# Does adding one real effect improve a junction estimate?

**The claim:** A model that includes one real effect predicts better than a model that includes none.

The test case is a 25 cm silicon ingot, frozen from the bottom, with equal numbers of boron and phosphorus atoms in the starting melt. The solid accepts boron more readily, so it begins p-type and turns n-type higher up. Two effects move this junction. Rejected dopant piles up in a stagnant melt film at the interface, which lowers the junction. Phosphorus evaporates from the melt surface, which raises it.

Three simplified models compete: film only, evaporation only, or neither. Their errors are measured against a calculation with both effects, not against a real ingot. The film thickness is a rough value, and the evaporation speed $h$ an assumed one.

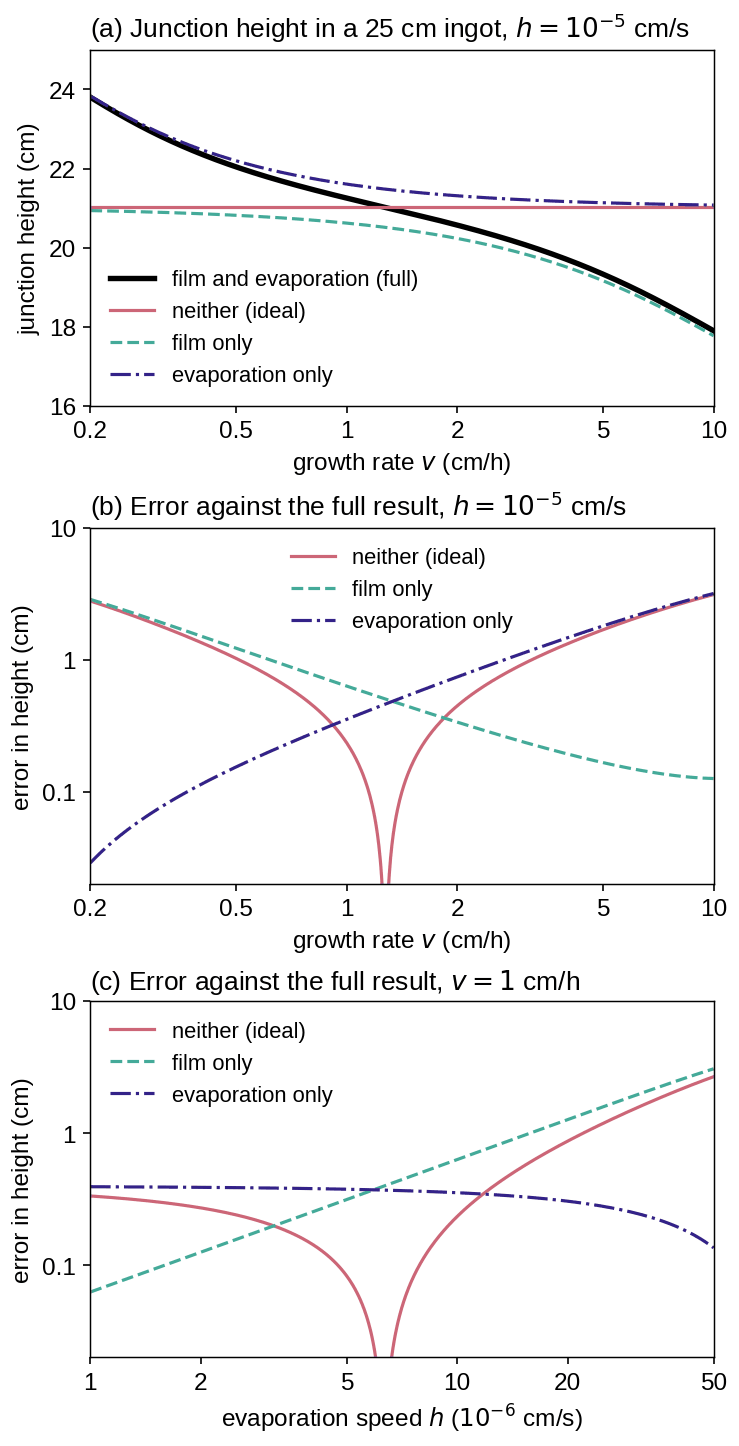

**The part that refutes it:** In panel (b), follow whichever curve is lowest. At slow growth it is evaporation only; at fast growth it is film only. Between about 0.9 and 1.8 cm/h, it is the salmon curve, the model with neither effect.

The reason is cancellation. Each one-effect model misses the other shift in full, while the ideal model misses only the difference between two opposite shifts. Call their sizes $E$ for evaporation and $F$ for the film. If the shifts nearly add, the ideal model wins when

$$|E-F|<E \quad\text{and}\quad |E-F|<F,$$

which means that $E/F$ lies between ½ and 2. The two effects need not balance exactly; they need only agree within a factor of two.

This rule also predicts how wide the winning range is. Slower growth allows more time for evaporation, so roughly $E\propto 1/v$, where $v$ is the growth rate. Faster growth strengthens the pile-up, roughly as $F\propto v$. Hence $E/F\propto 1/v^2$. Taking this ratio from 2 to ½ requires only a doubling of $v$, as panel (b) shows.

Panel (c) offers a separate test. Here $v$ is fixed, so $F$ stays nearly constant over the middle of the panel while $E$ grows in proportion to $h$. The winning range should now span a factor of four. Read $h$ where the salmon curve crosses the dashed curve on the left and the dash-dotted curve on the right, then divide the second value by the first. The quotient falls slightly short of four because the shifts do not add exactly.

**What remains of the claim:** One added effect helps when it is clearly the larger of the two. When the two are comparable and opposed, include both or neither. But the salmon curve's plunge in panel (b) does not mean that the neglected effects are small there. Their size can be read just beside it, at the height where the two broken curves cross. A correct junction height can therefore come from a melt that is neither fully mixed nor free of evaporation.